\section*{Comments on the long-range repulsion of Thomas--Fermi atoms}

\paragraph{1. Premises and conventions.}
Hartree atomic units are used. Two fixed nuclei of charges $Z_1,Z_2>0$ sit at $\mathbf R_1,\mathbf R_2$ at distance $R$, and $V(\mathbf x)=\sum_i Z_i/|\mathbf x-\mathbf R_i|$. The Thomas--Fermi functional is
\begin{equation}
\mathcal E[\rho]=C_F\int\rho^{5/3}-\int V\rho+D(\rho,\rho)+\frac{Z_1Z_2}{R},\qquad C_F=\tfrac{3}{10}(3\pi^2)^{2/3},
\label{functional}
\end{equation}
with $D(f,g)=\frac12\iint f(\mathbf x)g(\mathbf y)/|\mathbf x-\mathbf y|$. It is minimised over all $\rho\ge0$ in $L^1\cap L^{5/3}$, with no constraint on $\int\rho$. The minimum is $E(Z_1,Z_2,R)$. For one nucleus the last term is absent and the minimum is $E(Z)$. The interaction energy is
\begin{equation}
\Delta E(Z_1,Z_2,R)=E(Z_1,Z_2,R)-E(Z_1)-E(Z_2).
\end{equation}

The theorem of Lieb and Simon supplies the following facts. The minimiser is unique and neutral, $\int\rho=\sum_iZ_i$. The potential $\phi=V-\rho*|\mathbf x|^{-1}$ is positive and tends to zero at infinity, and
\begin{equation}
\tfrac53C_F\,\rho^{2/3}=\phi,\qquad\text{so}\qquad \rho=\frac{(2\phi)^{3/2}}{3\pi^2}.
\label{tf}
\end{equation}
Since $\rho\in L^1\cap L^{5/3}$, the function $\rho*|\mathbf x|^{-1}$ is continuous. Away from the nuclei, Poisson's equation reads
\begin{equation}
\nabla^2\phi=4\pi\rho=\kappa\,\phi^{3/2},\qquad \kappa=\frac{8\sqrt2}{3\pi}.
\label{pde}
\end{equation}

The claim is that $R^7\Delta E$ tends to a constant $C>0$ that does not depend on $Z_1$ and $Z_2$.

\paragraph{2. What scaling gives, and what it leaves open.}
Replace $\rho(\mathbf x)$ by $\lambda^6\rho(\lambda\mathbf x)$, the charges by $\lambda^3Z_i$ and $R$ by $R/\lambda$. The kinetic term gains $\lambda^{10-3}$, the attraction $\lambda^{3+6-3+1}$, the electron repulsion $\lambda^{12-6+1}$ and the nuclear repulsion $\lambda^{6+1}$. Each factor is $\lambda^7$, hence
\begin{equation}
\Delta E(\lambda^3Z_1,\lambda^3Z_2,R/\lambda)=\lambda^7\Delta E(Z_1,Z_2,R).
\label{scale}
\end{equation}
With $\lambda=Z_1^{-1/3}$ this gives $\Delta E=Z_1^{7/3}\,g(Z_1^{1/3}R,\,Z_2/Z_1)$. For unequal nuclei $g$ thus has two arguments. With $\lambda=R$,
\begin{equation}
R^7\Delta E(Z_1,Z_2,R)=F(R^3Z_1,R^3Z_2),\qquad F(a,b)=\Delta E(a,b,1).
\label{F}
\end{equation}
Large separation is therefore the same problem as large charges at unit separation. If $F$ is nondecreasing in each argument and bounded, then the right side tends to $\sup F$ for every pair $Z_1,Z_2$, because both arguments eventually exceed any prescribed values. Comments 3 to 5 prove these two properties.

\paragraph{3. The comparison argument.}
Let $u,w\ge0$ tend to zero at infinity, with $\nabla^2u\ge\kappa u^{3/2}$ and $\nabla^2w\le\kappa w^{3/2}$ away from the nuclei. At each nucleus let either $u-w\to-\infty$, or let the Coulomb singularities cancel, so that $u-w$ is continuous there and the inequality for $\nabla^2(u-w)$ holds across the point. On the open set where $u>w$,
\begin{equation}
\nabla^2(u-w)\ge\kappa\,(u^{3/2}-w^{3/2})>0 .
\end{equation}
So $u-w$ is subharmonic there and vanishes on the boundary and at infinity. The maximum principle gives $u-w\le0$ on that set, so the set is empty and $u\le w$ everywhere.

Let $\phi_Z(r)$ be the potential of a neutral atom and $\rho_Z$ its density. Three consequences follow.

(a) The molecular potential satisfies $\phi\ge\phi_{Z_1}(|\mathbf x-\mathbf R_1|)$. At $\mathbf R_1$ the singularities cancel, and at $\mathbf R_2$ the difference $\phi_{Z_1}-\phi$ tends to $-\infty$.

(b) $\phi_Z$ does not decrease when $Z$ grows.

(c) The function $\beta r^{-4}$ solves \eqref{pde} if $12\beta=\kappa\beta^{3/2}$, since $\nabla^2r^{-4}=12r^{-6}$. Near $r=0$ it exceeds $\phi_Z\sim Z/r$. Therefore
\begin{equation}
\phi_Z\le\frac{\beta}{r^4},\qquad \rho_Z\le\frac{A}{r^6},\qquad \beta=\frac{81\pi^2}{8},\qquad A=\frac{3\beta}{\pi}.
\label{tail}
\end{equation}

\paragraph{4. Why the interaction energy grows with each charge.}
At fixed $\mathbf R_i$, the electronic part $e=E(Z_1,Z_2,R)-Z_1Z_2/R$ is a minimum of functions that are affine in $Z_1$, so it is concave in $Z_1$. The minimiser at $Z_1$ provides a supergradient, $-\int\rho/|\mathbf x-\mathbf R_1|$. A concave function of one variable is the integral of its supergradient, so no differentiability of $\rho$ with respect to $Z_1$ is needed. Adding the nuclear term gives, for almost every $Z_1$,
\begin{equation}
\frac{\partial E}{\partial Z_1}=\frac{Z_2}{R}-\int\frac{\rho(\mathbf x)}{|\mathbf x-\mathbf R_1|}\,d^3x=\lim_{\mathbf x\to\mathbf R_1}\Bigl[\phi(\mathbf x)-\frac{Z_1}{|\mathbf x-\mathbf R_1|}\Bigr].
\end{equation}
The same formula holds for the atom with $\phi_{Z_1}$. Subtraction and (a) yield
\begin{equation}
\frac{\partial\Delta E}{\partial Z_1}=\lim_{\mathbf x\to\mathbf R_1}\bigl[\phi(\mathbf x)-\phi_{Z_1}(|\mathbf x-\mathbf R_1|)\bigr]\ge0,
\end{equation}
and likewise for $Z_2$. So $F$ is nondecreasing in each argument.

\paragraph{5. Why the interaction energy is bounded by a multiple of $R^{-7}$.}
Squeeze each atom into a ball of radius $a=R/2$ about its nucleus, keeping it spherical and neutral. By Newton's theorem the two balls do not interact, so the sum of the two densities is a trial density whose energy is the sum of the two atomic energies. It remains to bound the cost of squeezing.

Let $Q=\int_{r>a}\rho_Z$. Remove the density outside the ball and spread it evenly inside:
\begin{equation}
\delta=s=\frac{3Q}{4\pi a^3}\ \ (r<a),\qquad \delta=-\rho_Z\ \ (r>a).
\end{equation}
By \eqref{tail}, $Q\le4\pi A/(3a^3)=4\beta/a^3$ and $s\le A/a^6$. Expanding the functional and using \eqref{tf} in the linear term gives
\begin{equation}
\mathcal E[\rho_Z+\delta]-E(Z)=C_F\int\bigl[(\rho_Z+\delta)^{5/3}-\rho_Z^{5/3}-\tfrac53\rho_Z^{2/3}\delta\bigr]+D(\delta,\delta).
\label{cost}
\end{equation}

Inside the ball the bracket is at most $s^{5/3}$. Indeed, its derivative with respect to $\rho_Z$ is $\frac53[(\rho_Z+s)^{2/3}-\rho_Z^{2/3}-\frac23\rho_Z^{-1/3}s]\le0$ by concavity of the power $2/3$, and its value at $\rho_Z=0$ is $s^{5/3}$. Outside, the bracket equals $\frac23\rho_Z^{5/3}$. Since $C_FA^{5/3}=\frac35\beta A$ and $\pi A=3\beta$, the first term of \eqref{cost} is at most
\begin{equation}
C_FA^{5/3}\Bigl(\frac{4\pi}{3}+\frac23\cdot\frac{4\pi}{7}\Bigr)\frac1{a^7}=\frac{36\pi}{35}\,\frac{\beta A}{a^7}=\frac{108}{35}\,\frac{\beta^2}{a^7}.
\end{equation}

For the second term let $q(r)$ be the integral of $\delta$ over the ball of radius $r$. Then $q=Qr^3/a^3$ for $r<a$, while for $r>a$ it equals the removed density beyond $r$, so $q\le4\beta/r^3$. Gauss's law gives
\begin{equation}
D(\delta,\delta)=\frac12\int_0^\infty\frac{q^2}{r^2}\,dr\le16\beta^2\Bigl(\frac1{10}+\frac1{14}\Bigr)\frac1{a^7}=\frac{96}{35}\,\frac{\beta^2}{a^7}.
\end{equation}
The cost per atom is at most $\frac{204}{35}\beta^2/a^7$, whatever $Z$ is. With two atoms and $a=R/2$,
\begin{equation}
\Delta E(Z_1,Z_2,R)\le2\cdot2^7\cdot\frac{204}{35}\,\frac{\beta^2}{R^7}=51\cdot\frac{2^{10}}{35}\,\frac{\beta^2}{R^7}.
\label{upper}
\end{equation}
So $F$ is bounded, and comment 2 gives
\begin{equation}
\lim_{R\to\infty}R^7\Delta E(Z_1,Z_2,R)=C=\sup F .
\label{limit}
\end{equation}
Moreover $R^7\Delta E$ approaches $C$ from below, so $\Delta E\le C/R^7$ at every $R$.

\paragraph{6. The atom of infinite charge.}
To prove $C>0$ with an explicit bound, the limit of $\phi_Z$ for $Z\to\infty$ is needed. By (b) and \eqref{tail}, $\phi_Z(r)$ increases to a limit $\phi_\infty(r)\le\beta/r^4$. Scaling gives $\phi_{\lambda^3Z}(r)=\lambda^4\phi_Z(\lambda r)$, so $\phi_\infty(r)=\lambda^4\phi_\infty(\lambda r)$ and $\phi_\infty=\beta'/r^4$ with $\beta'>0$. By dominated convergence on compact sets away from $r=0$, the limit satisfies \eqref{pde} in the sense of distributions. Hence $12\beta'=\kappa\beta'^{3/2}$ and $\beta'=\beta$. The density increases to $A/r^6$. By Gauss's law and neutrality $|\phi_Z'(r)|=r^{-2}\int_{r'>r}\rho_Z$, which increases to $4\beta/r^5$.

\paragraph{7. Why the constant is strictly positive.}
Since $C$ does not depend on the charges, equal charges $Z_1=Z_2=Z$ suffice. A dual principle gives a lower bound on the minimum. Put $\rho(\phi)=(2\phi)^{3/2}/(3\pi^2)$ and $P(\phi)=\max_{\rho\ge0}(\phi\rho-C_F\rho^{5/3})=\frac25\phi\,\rho(\phi)$. Take any trial potential $\phi_t=V-\sigma*|\mathbf x|^{-1}\ge0$ with finite $D(\sigma,\sigma)$. Adding $C_F\rho^{5/3}\ge\phi_t\rho-P(\phi_t)$ and $D(\rho-\sigma,\rho-\sigma)\ge0$ gives, for every $\rho$,
\begin{equation}
\mathcal E[\rho]\ge-\int P(\phi_t)-D(\sigma,\sigma)+\frac{Z^2}{R}.
\label{dual}
\end{equation}
For a single atom with $\phi_t=\phi_Z$ and no nuclear term, equality holds at $\rho=\rho_Z$.

Let $\phi_1,\phi_2$ be the atomic potentials about the two nuclei, $\rho_1,\rho_2$ their densities, and $H_1,H_2$ the half-spaces on either side of the midplane $M$, with $\mathbf R_i\in H_i$. Choose $\phi_t=\max(\phi_1,\phi_2)$, which is $\phi_i$ in $H_i$. Its source $\sigma$ is $\rho_i$ in $H_i$ plus a surface density on $M$ from the kink,
\begin{equation}
\tau=\frac{1}{4\pi}\,2|\partial_n\phi_1|=\frac{|\partial_n\phi_1|}{2\pi}.
\end{equation}
Let $d=\lim_{r\to0}(Z/r-\phi_Z)$. Then $V-\phi_t$ equals $Z/R+d$ at each nucleus, and
\begin{equation}
D(\sigma,\sigma)=\frac12\int\sigma V-\frac12\int\sigma\phi_t=Z\Bigl(\frac ZR+d\Bigr)-\frac12\int\sigma\phi_t .
\end{equation}
The atom gives in the same way $2E(Z)=-2\int P(\phi_1)-Zd+\int\rho_1\phi_1$. On subtraction $Z^2/R$ and $Zd$ cancel, and with $P=\frac25\rho\phi$
\begin{equation}
\Delta E\ge\frac1{4\pi}\int_M\phi_1|\partial_n\phi_1|\,dS-\frac15\int_{H_2}\rho_1\phi_1 .
\label{surface}
\end{equation}
Green's identity in $H_2$ turns the surface integral into $\int_{H_2}(|\nabla\phi_1|^2+4\pi\rho_1\phi_1)$, so that
\begin{equation}
\Delta E(Z,Z,R)\ge\int_{H_2}\Bigl[\frac{|\nabla\phi_1|^2}{4\pi}+\frac45\,\rho_1\phi_1\Bigr]d^3x>0 .
\label{positive}
\end{equation}
Now set $R=1$ and let $Z\to\infty$. By comment 6 and monotone convergence the integrand increases to $(4\beta^2/\pi+\frac45\beta A)r^{-10}=\frac{32}{5\pi}\beta^2r^{-10}$. The integral of $r^{-10}$ over a half-space at distance $a$ from the nucleus is $\pi/(28a^7)$. With $a=1/2$, together with \eqref{upper},
\begin{equation}
\frac{2^{10}}{35}\beta^2\le C\le51\cdot\frac{2^{10}}{35}\beta^2 .
\label{bracket}
\end{equation}

\paragraph{8. The opposite end, $R\to0$.}
Let $Z=Z_1+Z_2$. The electronic minimum $e$ is concave in $V$, and $V$ is the average of $Z/|\mathbf x-\mathbf R_i|$ with weights $Z_i/Z$, so $e\ge E(Z)$. The united-atom density $\rho_Z$ centred at $\mathbf R_1$ gives $e\le E(Z)+Z_2[v(0)-v(R)]$, where $v=\rho_Z*|\mathbf x|^{-1}$ is continuous. Hence $e\to E(Z)$. Scaling gives $E(Z)=-cZ^{7/3}$ with $c=-E(1)$, and
\begin{equation}
\Delta E=\frac{Z_1Z_2}{R}-c\bigl[(Z_1+Z_2)^{7/3}-Z_1^{7/3}-Z_2^{7/3}\bigr]+o(1),\qquad R\to0 .
\end{equation}
The charges govern this end, whereas they drop out of the leading term at the other.

\paragraph{9. Illustration: sodium and bismuth.}
Take the Thomas--Fermi model of the pair with $Z_1=11$, $Z_2=83$ and a prescribed separation of 1 nm. In ordinary units \eqref{bracket} is multiplied by $E_{\rm h}(a_0/R)^7$, where $E_{\rm h}$ is the hartree and $a_0$ the bohr radius. The leading term $C/R^7$ then lies between 9.24 meV and 471 meV. By \eqref{upper} the full interaction energy $\Delta E$ at this separation does not exceed the second value either. The bare nuclear repulsion $Z_1Z_2/R$ is 1.31 keV, so the electrons cancel all but at most a fraction 3.6 × 10⁻⁴ of it.

The upper bound on $C/R^7$ drops below the bare nuclear repulsion only beyond $R=$ 0.27 nm, and the lower bound beyond 0.14 nm. The plot shows both bounds and $Z_1Z_2/R$ against the separation, with the charges fixed at $Z_1=$ 11 and $Z_2=$ 83. The ratio of either bound to the bare repulsion falls as $R^{-6}$.

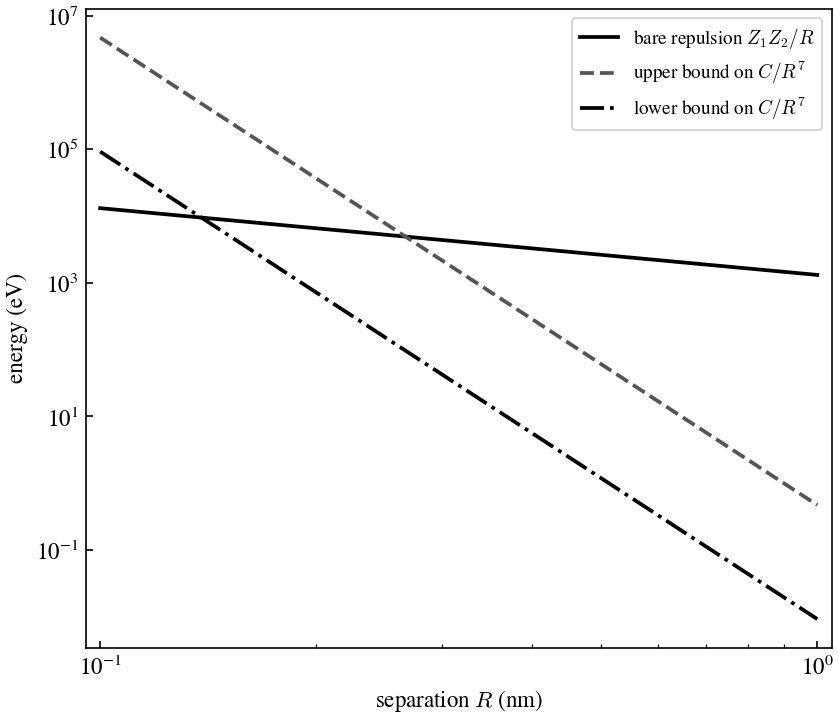

